\section*{The anisotropy ceiling of oxygen-passivated silicon etching}

\textbf{Problem.} A masked silicon trench is etched in a Cl$_2$--O$_2$ plasma. Find the largest anisotropy that oxygen passivation can give, the limiting regimes with their leading corrections, the crossovers, and the cost in etch rate.

\textbf{Premises.} The index $j=f,w$ denotes the horizontal floor and the vertical wall.
\begin{enumerate}
\item Each surface has $n_s$ independent sites per unit area. A fraction $\theta_j$ holds oxygen. The fraction $b_j=1-\theta_j$ is called bare, whether chlorinated or not.
\item Oxygen atoms reach both surfaces with the same flux $\Gamma_O$ and stick on bare sites with probability $S$. The passivation rate per bare site is $P=S\Gamma_O/n_s$.
\item A covered site loses its oxygen at a rate $L_j>0$, independent of coverage.
\item Chlorine etches bare sites without changing the coverage. The surface recedes at the speed $R_j=k_jb_j$, where $k_j$ is the etch rate of the bare surface.
\item The coefficients are independent of depth and, unless stated otherwise, of time.
\end{enumerate}
The steady lateral-to-vertical ratio is $r=R_w/R_f$, and the anisotropy is defined as $A=1-r$.

\subsection*{(a) Steady state and dimensional analysis}

The Langmuir balance and its steady solution, marked by a bar, are
\begin{equation}\label{bal}
\frac{db_j}{dt}=L_j(1-b_j)-Pb_j,\qquad
\bar b_j=\frac{L_j}{P+L_j},\qquad \bar\theta_j=\frac{P}{P+L_j}.
\end{equation}
The five quantities $P,L_f,L_w,k_f,k_w$ involve two dimensions, length and time, and so form three independent groups:
\begin{equation}
p=\frac{P}{L_f},\qquad \varepsilon=\frac{L_w}{L_f},\qquad \kappa=\frac{k_w}{k_f}.
\end{equation}
Dividing the two etch rates gives
\begin{equation}\label{ratio}
r=\kappa\,\frac{L_w(L_f+P)}{L_f(L_w+P)}=\kappa\rho,\qquad
\rho=\frac{\bar b_w}{\bar b_f}=\frac{\varepsilon(1+p)}{\varepsilon+p}.
\end{equation}
Thus $r$ is proportional to $\kappa$, with no crossover in that parameter, and the effect of oxygen is contained in $\rho$.

\subsection*{(b) The ceiling}

Rearranging \eqref{ratio} and differentiating,
\begin{equation}
A=1-\kappa+\kappa(1-\varepsilon)\frac{p}{p+\varepsilon},\qquad
\frac{dA}{dp}=\frac{\kappa\varepsilon(1-\varepsilon)}{(p+\varepsilon)^2}.
\end{equation}
Oxygen raises the anisotropy if $\varepsilon<1$, leaves it unchanged if $\varepsilon=1$, and lowers it if $\varepsilon>1$. From here on $\varepsilon<1$ unless stated otherwise. Then
\begin{equation}\label{ceiling}
1-\kappa\le A<A_\infty=1-\kappa\,\frac{L_w}{L_f},
\end{equation}
with $A_\infty$ approached as $p\to\infty$. In that limit $\bar b_j\simeq L_j/P$ on both surfaces, and the supply cancels from the ratio. For equal bare etch rates, $\kappa=1$,
\begin{equation}
A=\left(1-\frac{L_w}{L_f}\right)\frac{P}{P+L_w}<1-\frac{L_w}{L_f},
\end{equation}
so the contrast in oxygen removal fixes the ceiling by itself. A directional bare etch, $\kappa<1$, raises the ceiling above this value.

If premise 2 is relaxed so that the wall receives $\sigma P$, then $\bar b_w=\varepsilon/(\varepsilon+\sigma p)$, which amounts to replacing $\varepsilon$ by $\varepsilon/\sigma$ in \eqref{ratio}. For $\sigma>\varepsilon$ the ceiling becomes $1-\kappa\varepsilon/\sigma$; for $\sigma<\varepsilon$ oxygen lowers the anisotropy. The remaining parts take $\sigma=1$.

\subsection*{(c) Small and large oxygen supply}

For $p\ll\varepsilon$ both surfaces are nearly bare. Expanding \eqref{ratio} in $p/\varepsilon$,
\begin{equation}
\rho=1-(1-\varepsilon)\frac{p}{\varepsilon}+O(p^2/\varepsilon^2).
\end{equation}
If $\varepsilon\ll1$ there is a window $\varepsilon\ll p\ll1$ with a nearly covered wall and a nearly bare floor. There
\begin{equation}
\rho=\frac{\varepsilon}{p}\,\frac{1+p}{1+\varepsilon/p}
=\frac{\varepsilon}{p}\left(1+p-\frac{\varepsilon}{p}+\dots\right),
\end{equation}
and the leading term $r\simeq\kappa L_w/P$ is independent of $L_f$. For $p\gg1$ both surfaces are nearly covered, and
\begin{equation}
\rho=\varepsilon\left(1+\frac{1-\varepsilon}{p+\varepsilon}\right)
=\varepsilon\left[1+\frac{1-\varepsilon}{p}+O(p^{-2})\right].
\end{equation}

The successive asymptotes $1$, $\varepsilon/p$ and $\varepsilon$ meet at two crossovers. At $p=\varepsilon$, or $P=L_w$, the wall is half covered and $A$ has completed half of its rise. At $p=1$, or $P=L_f$, the floor is half covered and $r$ is $2/(1+\varepsilon)$ times its limit $\kappa\varepsilon$.

The sensitivity to the supply equals the difference in coverage:
\begin{equation}
m=-\frac{d\ln r}{d\ln p}=\bar\theta_w-\bar\theta_f
=\frac{1-\varepsilon}{1+\varepsilon+p+\varepsilon/p}.
\end{equation}
The denominator is smallest at $p=\sqrt\varepsilon$, the geometric mean of the crossovers, where
\begin{equation}
\rho=\sqrt\varepsilon,\qquad m_{\max}=\frac{1-\sqrt\varepsilon}{1+\sqrt\varepsilon}.
\end{equation}

\subsection*{(d) Small and large removal contrast}

At fixed $p$, with any positive $\varepsilon$ allowed, \eqref{ratio} gives
\begin{equation}
\rho=\begin{cases}
\varepsilon\,(1+1/p)\,(1-\varepsilon/p+\dots), & \varepsilon\ll p,\\[2pt]
(1+p)\,(1-p/\varepsilon+\dots), & \varepsilon\gg p,
\end{cases}
\end{equation}
with the crossover at $\varepsilon=p$. Near equal removal rates, $\rho=1-(1-\varepsilon)p/(1+p)+O\big((1-\varepsilon)^2\big)$.

To connect $\varepsilon$ with the ion flux $\Gamma_i$, let removal consist of an isotropic rate $L_0$ and an ion-driven rate $L_i=Y\Gamma_i/n_s$, with yield $Y$. Let the wall experience a fraction $\gamma$ of the latter, $0<\gamma<1$. With $x=L_i/L_0$,
\begin{equation}
L_f=L_0+L_i,\qquad L_w=L_0+\gamma L_i,\qquad
\varepsilon=\gamma+\frac{1-\gamma}{1+x}.
\end{equation}
For weak bombardment $\varepsilon=1-(1-\gamma)x+O(x^2)$, and for strong bombardment $\varepsilon=\gamma+(1-\gamma)/x+O(x^{-2})$. For $\gamma\ll1$ the asymptotes $1$, $1/x$ and $\gamma$ meet at $x=1$ and $x=1/\gamma$. Since $\varepsilon>\gamma$, at fixed $\kappa$ no combination of ion and oxygen fluxes brings $A$ to $1-\kappa\gamma$.

\subsection*{(e) The cost in etch rate}

The floor recedes at $R_f=k_f/(1+p)$. Solving \eqref{ratio} for a target ratio $r_*$ in the range $\kappa\varepsilon<r_*<\kappa$ gives
\begin{equation}\label{cost}
p_*=\frac{\varepsilon(\kappa-r_*)}{r_*-\kappa\varepsilon},\qquad
\frac{R_f}{k_f}=\frac{1-\kappa\varepsilon/r_*}{1-\varepsilon}.
\end{equation}
As the target approaches the ceiling, the required supply diverges as $(r_*-\kappa\varepsilon)^{-1}$ and the vertical rate vanishes linearly in $r_*-\kappa\varepsilon$.

\subsection*{(f) Short and long times}

Let the floor and the wall just below the mask both start bare at $t=0$. With $\tau_j=1/(P+L_j)$, the solution of \eqref{bal} is $b_j=\bar b_j+\bar\theta_je^{-t/\tau_j}$. The recession is therefore
\begin{equation}
z_j=k_j\int_0^t b_j\,dt'=k_j\bar b_j\left[t+t_j\left(1-e^{-t/\tau_j}\right)\right],
\qquad t_j=\frac{\bar\theta_j}{L_j}.
\end{equation}
Here $z_f$ is the depth and $z_w$ the undercut. For $t\ll\tau_f$, expansion gives $z_j=k_jt\,[1-Pt/2+P(P+L_j)t^2/6+\dots]$, so the linear term cancels from the ratio:
\begin{equation}
\frac{z_w}{z_f}=\kappa\left[1-\frac{P(L_f-L_w)}{6}\,t^2+\dots\right].
\end{equation}
For $t\gg\tau_w$ the exponentials drop out, and if also $t\gg t_f$,
\begin{equation}\label{late}
\frac{z_w}{z_f}\simeq r\,\frac{t+t_w}{t+t_f}=r\left[1+\frac{t_w-t_f}{t}+\dots\right].
\end{equation}
For $P\gg L_w$ the steady undercut overtakes the initial loss at $t\simeq t_w\simeq1/L_w$, although the wall coverage has already settled in a time $\tau_w\simeq1/P$.

The ceiling survives any time dependence $P(t)\ge0$ common to both surfaces. For $g=b_w-\varepsilon b_f$, equation \eqref{bal} gives
\begin{equation}
\frac{dg}{dt}=-\left[P(t)+L_w\right]g+\varepsilon(L_f-L_w)\,b_f .
\end{equation}
The source term is non-negative and $g(0)=1-\varepsilon>0$, so $g$ stays positive. Integrating $b_w>\varepsilon b_f$ over time yields $z_w/z_f>\kappa\varepsilon$. Pulsing the oxygen therefore cannot pass the ceiling \eqref{ceiling}.

\subsection*{(g) Numbers for a model Cl$_2$--O$_2$ etch}

The following parameters are assumed, and the results are those of the model: $n_s=$ 10 nm$^{-2}$, $S=$ 0.5, $\Gamma_i=$ 200 nm$^{-2}$\,s$^{-1}$, $Y=$ 0.25, $L_0=$ 0.1 s$^{-1}$, $\gamma=$ 0.01, $k_f=$ 10 nm/s and $k_w=$ 2 nm/s.

They give $L_f=$ 5.10 s$^{-1}$, $L_w=$ 0.150 s$^{-1}$, $\varepsilon=$ 0.0294 and $\kappa=$ 0.20. The ceiling is $A_\infty=$ 0.9941; with equal bare etch rates it would be 0.9706. The largest sensitivity is $m_{\max}=$ 0.707. The ion drive $x=$ 50 lies between its two crossovers. The table covers both supply crossovers, their geometric mean and one point beyond them.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$p$ & $\Gamma_O$ (nm$^{-2}$\,s$^{-1}$) & $\bar\theta_f$ & $\bar\theta_w$ & $R_f$ (nm/s) & $A$ & $A$ for $\kappa=1$\\
\hline
$\varepsilon$ & 3 & 0.029 & 0.500 & 9.71 & 0.8971 & 0.4853 \\
$\sqrt\varepsilon$ & 17.5 & 0.146 & 0.854 & 8.54 & 0.9657 & 0.8285 \\
$1$ & 102 & 0.500 & 0.971 & 5 & 0.9886 & 0.9429 \\
$5$ & 510 & 0.833 & 0.994 & 1.67 & 0.9930 & 0.9649 \\
\hline
\end{tabular}
\end{center}

Take the target $r_*=$ 0.01. It lies below $\varepsilon$, so for $\kappa=1$ no oxygen flux reaches it. It lies above $\kappa\varepsilon$ for the assumed bare rates, and \eqref{cost} gives $p_*=$ 1.36, $\Gamma_O=$ 138 nm$^{-2}$\,s$^{-1}$ and $R_f=$ 4.24 nm/s.

Compared with equal bare etch rates, the assumed $\kappa=$ 0.20 lowers the whole curve of $r$ against $p$ by a constant factor, as plotted for $\varepsilon=$ 0.0294. The upper curve levels off at $\varepsilon$, above the target, while the lower one crosses the target at $p_*=$ 1.36 on its way to $\kappa\varepsilon=$ 0.00588. The asymptotes drawn for the lower curve meet at $p=\varepsilon$ and $p=1$, where they miss the full result by about a factor of two.

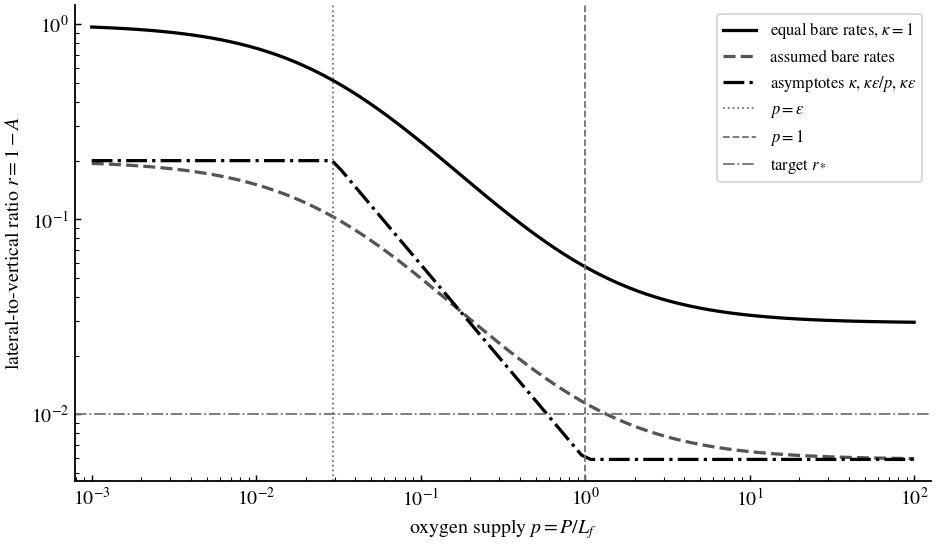

At this supply $\tau_w=$ 0.141 s, $t_f=$ 0.113 s and $t_w=$ 6.53 s. A depth $z_f=$ 300 nm takes $t=z_f/R_f-t_f=$ 70.6 s, which is in the long-time regime. Equation \eqref{late} then gives an undercut of 3.27 nm, of which 3 nm is the steady value $r_*z_f$ and the rest comes from the bare start. At these removal and bare etch rates, no oxygen supply, steady or pulsed, brings the undercut at this depth below $\kappa\varepsilon z_f=$ 1.76 nm.